# Plasma screening of a planar coil by radial wavenumber

A flat coil above a plasma drives an azimuthal electric field, and the plasma current screens it. For a coil current with a single radial wavenumber $q$, the screening has a closed form. A current sheet $K J_1(qr)$ at distance $d$ from a uniform plasma half-space produces at the plasma surface

$$E_\theta(r,0)=-\,\frac{i\omega\mu_0 K\,e^{-qd}}{q+\kappa}\,J_1(qr),\qquad \kappa^2=q^2+i\omega\mu_0\sigma,\quad \operatorname{Re}\kappa>0 .$$

This page derives the formula, extracts the screening factor and the absorbed power, and evaluates both for a hydrogen plasma model.

## Premises and conventions

1. **Time dependence.** Every field is the real part of a complex amplitude times $e^{i\omega t}$, with $\omega>0$. Amplitudes are peak values, so the time average of a product is $\tfrac12\operatorname{Re}(XY^*)$.
2. **Geometry.** Cylindrical coordinates $(r,\theta,z)$ are used, with $z$ pointing into the plasma. The plasma fills $z>0$. The region $z<0$ is non-conducting and non-magnetic, apart from the coil sheet at $z=-d$. There are no other conductors.
3. **Source.** The sheet carries the surface current density $K J_1(qr)$ in the $\theta$ direction, with $q>0$ and $K$ in A/m.
4. **Plasma response.** The plasma is uniform, linear and local: $J_\theta=\sigma E_\theta$, with one complex number $\sigma$. Its electrons are cold and have a constant momentum-transfer frequency $\nu>0$. Its ions are at rest.
5. **Slow fields.** The displacement current is dropped everywhere.
6. **Far field.** The fields vanish as $|z|\to\infty$.

The source is axisymmetric and purely azimuthal, so we look for a field with the single electric component $E_\theta(r,z)$. Its current has zero divergence, because nothing depends on $\theta$. No space charge is therefore needed, and the solution is consistent with $\nabla\cdot\mathbf E=0$.

## Step 1: the conductivity

The electron momentum equation for the amplitude $v_\theta$ is

$$m_e(i\omega+\nu)v_\theta=-eE_\theta .$$

With electron density $n$, the current density is $J_\theta=-env_\theta$. Hence

$$\sigma=\frac{ne^2}{m_e(\nu+i\omega)} .$$

The combination needed below is

$$p^2\equiv i\omega\mu_0\sigma=\frac{\mu_0ne^2}{m_e}\,\frac{\omega^2+i\omega\nu}{\omega^2+\nu^2}\equiv a+ib,\qquad a>0,\; b>0 .$$

Both parts are positive. The real part comes from electron inertia and the imaginary part from collisions. Consequently $\kappa^2=q^2+a+ib$ lies in the first quadrant of the complex plane. Its root with positive real part also has a positive imaginary part.

The signs belong to the convention $e^{i\omega t}$. With $e^{-i\omega t}$, every amplitude and $\sigma$ would be replaced by their complex conjugates.

## Step 2: the field equation

Faraday's law, $\nabla\times\mathbf E=-i\omega\mathbf B$, gives two magnetic components:

$$B_r=\frac{1}{i\omega}\frac{\partial E_\theta}{\partial z},\qquad
B_z=-\frac{1}{i\omega}\,\frac1r\frac{\partial (rE_\theta)}{\partial r}.$$

The azimuthal component of Ampère's law without displacement current is

$$\frac{\partial B_r}{\partial z}-\frac{\partial B_z}{\partial r}=\mu_0J_\theta .$$

Here $J_\theta$ contains the sheet current and, for $z>0$, the plasma current. Inserting the magnetic components and multiplying by $i\omega$ gives

$$\frac{\partial^2E_\theta}{\partial z^2}+\frac{\partial}{\partial r}\!\left[\frac1r\frac{\partial(rE_\theta)}{\partial r}\right]
=i\omega\mu_0\left[\sigma(z)E_\theta+KJ_1(qr)\,\delta(z+d)\right],$$

where $\sigma(z)=\sigma$ in the plasma and zero outside it.

## Step 3: separating the radius

The Bessel identities $(xJ_1)'=xJ_0$ and $J_0'=-J_1$ give

$$\frac{d}{dr}\!\left[\frac1r\frac{d}{dr}\bigl(rJ_1(qr)\bigr)\right]
=\frac{d}{dr}\bigl[qJ_0(qr)\bigr]=-q^2J_1(qr).$$

So $J_1(qr)$ is an eigenfunction of the radial operator. Since $\sigma$ does not depend on $r$, the plasma does not mix different values of $q$. Setting $E_\theta=F(z)J_1(qr)$ leaves an ordinary differential equation:

$$F''-\left[q^2+i\omega\mu_0\sigma(z)\right]F=i\omega\mu_0K\,\delta(z+d).$$

**Uniqueness.** Suppose two decaying solutions existed. Their difference $G$ would obey the equation without its source. Multiply that equation by $G^*$, integrate over all $z$, and integrate the first term by parts:

$$\int_{-\infty}^{\infty}\left\{|G'|^2+\left[q^2+i\omega\mu_0\sigma(z)\right]|G|^2\right\}dz=0 .$$

The real part of the bracket is $q^2$ outside the plasma and $q^2+a$ inside it, hence positive. The integral can vanish only if $G=0$. The decaying solution constructed next is therefore the one required.

## Step 4: conditions at the two planes

$F$ is continuous at both planes, because a jump in $F$ would put a derivative of a delta function into $F''$, and the equation contains none.

Integrating the equation across the coil plane gives a jump in slope:

$$F'(-d^+)-F'(-d^-)=i\omega\mu_0K .$$

Integrating across $z=0$ gives no jump in $F'$, because the plasma conductivity is finite and the plasma carries no surface current of zero thickness.

## Step 5: solving and matching

With the growing terms removed, the solution in the three regions is

$$F(z)=\begin{cases}
A\,e^{q(z+d)}, & z<-d,\\
C\,e^{-qz}+D\,e^{qz}, & -d<z<0,\\
F_0\,e^{-\kappa z}, & z>0.
\end{cases}$$

The condition $\operatorname{Re}\kappa>0$ selects the field that decays into the plasma. In the gap, the $C$ term decays away from the coil and the $D$ term decays away from the plasma.

**At the plasma surface.** Continuity of $F$ and $F'$ requires

$$C+D=F_0,\qquad -qC+qD=-\kappa F_0 .$$

Solving these two equations gives

$$C=\frac{q+\kappa}{2q}F_0,\qquad D=\frac{q-\kappa}{2q}F_0 .$$

**At the coil.** Continuity gives $A=Ce^{qd}+De^{-qd}$. The slope condition becomes

$$-qCe^{qd}+qDe^{-qd}-qA=i\omega\mu_0K .$$

On substituting $A$, the $D$ terms cancel:

$$-2qCe^{qd}=i\omega\mu_0K
\quad\Longrightarrow\quad
C=-\frac{i\omega\mu_0K}{2q}e^{-qd}.$$

Thus $C$ is fixed by the coil alone. Combining it with $C=(q+\kappa)F_0/(2q)$ gives the surface amplitude:

$$\boxed{F_0=-\frac{i\omega\mu_0K\,e^{-qd}}{q+\kappa}}$$

Multiplication by $J_1(qr)$ gives the stated field. Inside the plasma it is multiplied by $e^{-\kappa z}$, so its magnitude falls by a factor $e$ over the depth $1/\operatorname{Re}\kappa$.

## Step 6: a check by superposition

The same answer must follow if the plasma current is treated as a stack of current sheets in empty space. Without plasma, $\kappa=q$, and a sheet of amplitude $K$ at distance $s$ produces

$$-\frac{i\omega\mu_0K}{2q}e^{-qs}.$$

A plasma layer of thickness $dz$ is a sheet of amplitude $\sigma F_0e^{-\kappa z}dz$ at distance $z$ from the surface. Adding the coil and all layers gives

$$F_0=-\frac{i\omega\mu_0}{2q}\left[Ke^{-qd}+\sigma F_0\int_0^\infty e^{-(q+\kappa)z}dz\right].$$

The integral equals $1/(q+\kappa)$, and $i\omega\mu_0\sigma=(\kappa-q)(\kappa+q)$. The plasma term is therefore $-(\kappa-q)F_0/(2q)$. Moving it to the left gives

$$F_0\,\frac{q+\kappa}{2q}=-\frac{i\omega\mu_0K}{2q}e^{-qd},$$

which is the boxed result. The calculation also shows the mechanism: the surface field is the coil's field plus the field of the current it induces.

## Step 7: the screening factor

Let $F_{\rm v}=-i\omega\mu_0Ke^{-qd}/(2q)$ denote the surface amplitude without plasma. The ratio of the two amplitudes is

$$S(q)=\frac{F_0}{F_{\rm v}}=\frac{2q}{q+\kappa}.$$

The gap $d$ cancels. Distance attenuates the coil field through $e^{-qd}$, while the plasma screens it through $S$.

**Screening weakens as $q$ rises.** Write $W=\kappa/q$, so that

$$W^2=1+\frac{a+ib}{q^2},\qquad |S|=\frac{2}{|1+W|}.$$

As $q$ increases, $\operatorname{Re}W^2$ and $|W^2|$ both fall. Therefore $|W|^2=|W^2|$ falls, and so does $\operatorname{Re}W=\sqrt{(|W^2|+\operatorname{Re}W^2)/2}$. It follows that

$$|1+W|^2=1+2\operatorname{Re}W+|W|^2$$

falls, and $|S|$ rises. Let $p$ be the root of $p^2$ with positive real part. The limits are:

- For $q\to0$, $\kappa\to p$ and $S\to 2q/p\to0$.
- For $q\to\infty$, $\kappa/q\to1$ and $S\to1$.

Hence $|S|<1$ at every finite $q$.

**The surface field itself falls as $q$ rises, at fixed $K$.** Both $\operatorname{Re}\kappa$ and $|\kappa|$ increase with $q$, by the same argument applied to $\kappa^2=q^2+a+ib$. Then

$$|q+\kappa|^2=q^2+2q\operatorname{Re}\kappa+|\kappa|^2$$

increases, while $e^{-qd}$ decreases or, for $d=0$, stays constant. So $|F_0|$ decreases.

The two trends fit together. The vacuum amplitude grows as $1/q$ for $q\to0$, whereas the screened amplitude approaches the finite value $\omega\mu_0|K|/|p|$. Broad current patterns lose the largest fraction of their field.

## Step 8: magnetic field and plasma current

From $B_r=F'J_1(qr)/(i\omega)$, the radial magnetic field at the plasma surface is

$$B_r(r,0)=-\frac{\kappa F_0}{i\omega}J_1(qr)=\mu_0K\,\frac{\kappa}{q+\kappa}\,e^{-qd}J_1(qr).$$

Without plasma the fraction is $\tfrac12$. For $|\kappa|/q\to\infty$ it tends to 1. In this strong-screening limit the ratio of the tangential electric field to its vacuum value tends to zero, while the same ratio for the tangential magnetic field tends to 2.

The plasma current integrated over depth has the amplitude

$$K_{\rm p}=\sigma F_0\int_0^\infty e^{-\kappa z}dz=\frac{\sigma F_0}{\kappa}=-K e^{-qd}\left(1-\frac q\kappa\right),$$

where $i\omega\mu_0\sigma=\kappa^2-q^2$ was used again. In the strong-screening limit it becomes $-Ke^{-qd}$, an opposing current reduced by the gap factor.

## Step 9: absorbed power

The time-averaged power absorbed per unit surface area is the depth integral of the ohmic heating:

$$P(r)=\frac12\operatorname{Re}\sigma\,|F_0|^2J_1^2(qr)\int_0^\infty e^{-2z\operatorname{Re}\kappa}dz
=\frac{\operatorname{Re}\sigma}{4\operatorname{Re}\kappa}|F_0|^2J_1^2(qr).$$

The imaginary part of $\kappa^2=q^2+i\omega\mu_0\sigma$ gives $2\operatorname{Re}\kappa\operatorname{Im}\kappa=\omega\mu_0\operatorname{Re}\sigma$. Therefore

$$P(r)=P_0J_1^2(qr),\qquad P_0=\frac{\operatorname{Im}\kappa}{2\omega\mu_0}|F_0|^2 .$$

The coil must supply the same power. The field at the coil has amplitude

$$A=-\frac{i\omega\mu_0K}{2q}\left[1+\frac{q-\kappa}{q+\kappa}e^{-2qd}\right].$$

The source delivers $-\tfrac12\operatorname{Re}(AK^*)J_1^2(qr)$ per unit area. The first term in the bracket is purely reactive. For the second term,

$$\operatorname{Im}\frac{q-\kappa}{q+\kappa}=-\frac{2q\operatorname{Im}\kappa}{|q+\kappa|^2},$$

so that

$$-\tfrac12\operatorname{Re}(AK^*)=\frac{\omega\mu_0|K|^2\operatorname{Im}\kappa}{2|q+\kappa|^2}e^{-2qd}=P_0 .$$

The power balance closes.

## Step 10: assembling a coil

An axisymmetric planar coil with surface current $K_\theta(r)$ is a sum of the components treated above. For a current pattern that has a Hankel transform,

$$K_\theta(r)=\int_0^\infty \tilde K(q)J_1(qr)\,q\,dq,\qquad
\tilde K(q)=\int_0^\infty K_\theta(r)J_1(qr)\,r\,dr .$$

The component in the interval $dq$ has amplitude $\tilde K(q)q\,dq$. By linearity,

$$E_\theta(r,0)=-i\omega\mu_0\int_0^\infty\frac{\tilde K(q)\,e^{-qd}}{q+\kappa(q)}J_1(qr)\,q\,dq .$$

A thin circular turn of radius $R_{\rm c}$ carrying current $I$ has $K_\theta=I\delta(r-R_{\rm c})$ and $\tilde K=IR_{\rm c}J_1(qR_{\rm c})$. With $\sigma=0$ its field becomes

$$E_\theta(r,0)=-\frac{i\omega\mu_0IR_{\rm c}}{2}\int_0^\infty J_1(qR_{\rm c})J_1(qr)e^{-qd}dq .$$

The Biot–Savart vector potential of the turn, with $E_\theta=-i\omega A_\theta$, gives the same field as an angular integral:

$$E_\theta(r,0)=-\frac{i\omega\mu_0IR_{\rm c}}{2\pi}\int_0^\pi\frac{\cos\phi\,d\phi}{\sqrt{R_{\rm c}^2+r^2+d^2-2R_{\rm c}r\cos\phi}} .$$

Their agreement checks both the factor $1/(2q)$ and the exponential in the vacuum solution.

## Numerical illustration: hydrogen at 2 MHz

Take a hydrogen plasma driven at 2 MHz, with a gap $d=$ 15 mm between the coil sheet and the plasma. The model uses these assumed parameters:

- electron density $n=$ 10¹⁸ m⁻³;
- momentum-transfer frequency $\nu=$ 3 × 10⁷ s⁻¹;
- peak sheet amplitude $K=$ 1000 A/m, taken real;
- radial wavenumbers $q=$ 20, 40 and 80 m⁻¹, each considered separately with the same $K$.

Hydrogen enters through $n$ and $\nu$, because the ions are at rest in the model.

The conductivity is $\sigma=$ (799 − 335 $i$) S/m. For the middle wavenumber this gives $\kappa=$ (103 + 61.2 $i$) m⁻¹. The boxed formula then gives $|F_0|=$ 55.7 V/m, and the power coefficient is $P_0=$ 6010 W/m².

The three components compare as follows. The local field amplitude is the listed value times $|J_1(qr)|$.

| $q$ (m⁻¹) | $1/\operatorname{Re}\kappa$ (mm) | $\lvert F_{\rm v}\rvert$ (V/m) | $\lvert F_0\rvert$ (V/m) | $\lvert S\rvert$ |
|---|---|---|---|---|
| 20 | 10.1 | 292 | 86.7 | 0.297 |
| 40 | 9.70 | 108 | 55.7 | 0.514 |
| 80 | 8.32 | 29.7 | 23.0 | 0.773 |

From the first row to the last, the vacuum amplitude falls by a factor of 9.84, but the screened amplitude falls by a factor of 3.77. The plasma suppresses the broadest current pattern most strongly and so reduces the contrast between the three components.

Toward small $q$ the vacuum amplitude keeps rising while the screened amplitude levels off at $\omega\mu_0|K|/|p|=$ 135 V/m; toward large $q$ the two curves draw together. Plotted are $|F_{\rm v}|$ and $|F_0|$ against the radial wavenumber, with the frequency fixed at 2 MHz, the gap at 15 mm and the sheet amplitude at 1000 A/m, and with the same $n$ and $\nu$ as in the table.

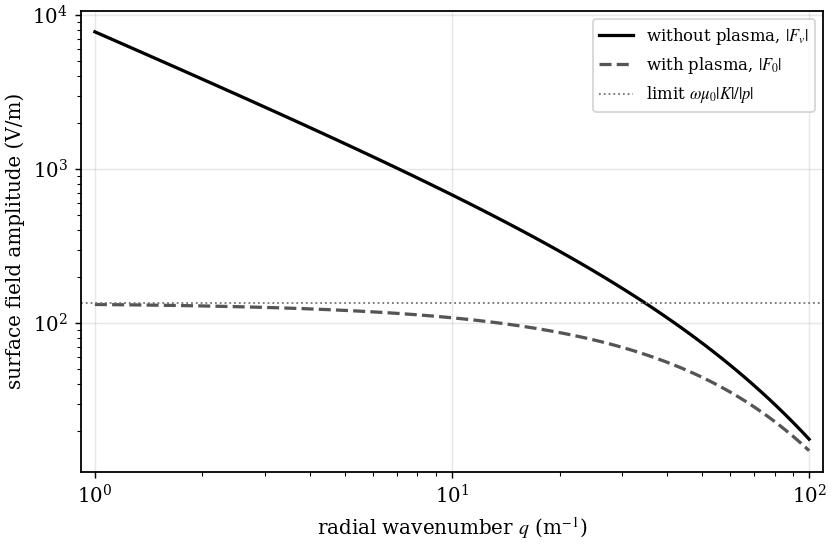

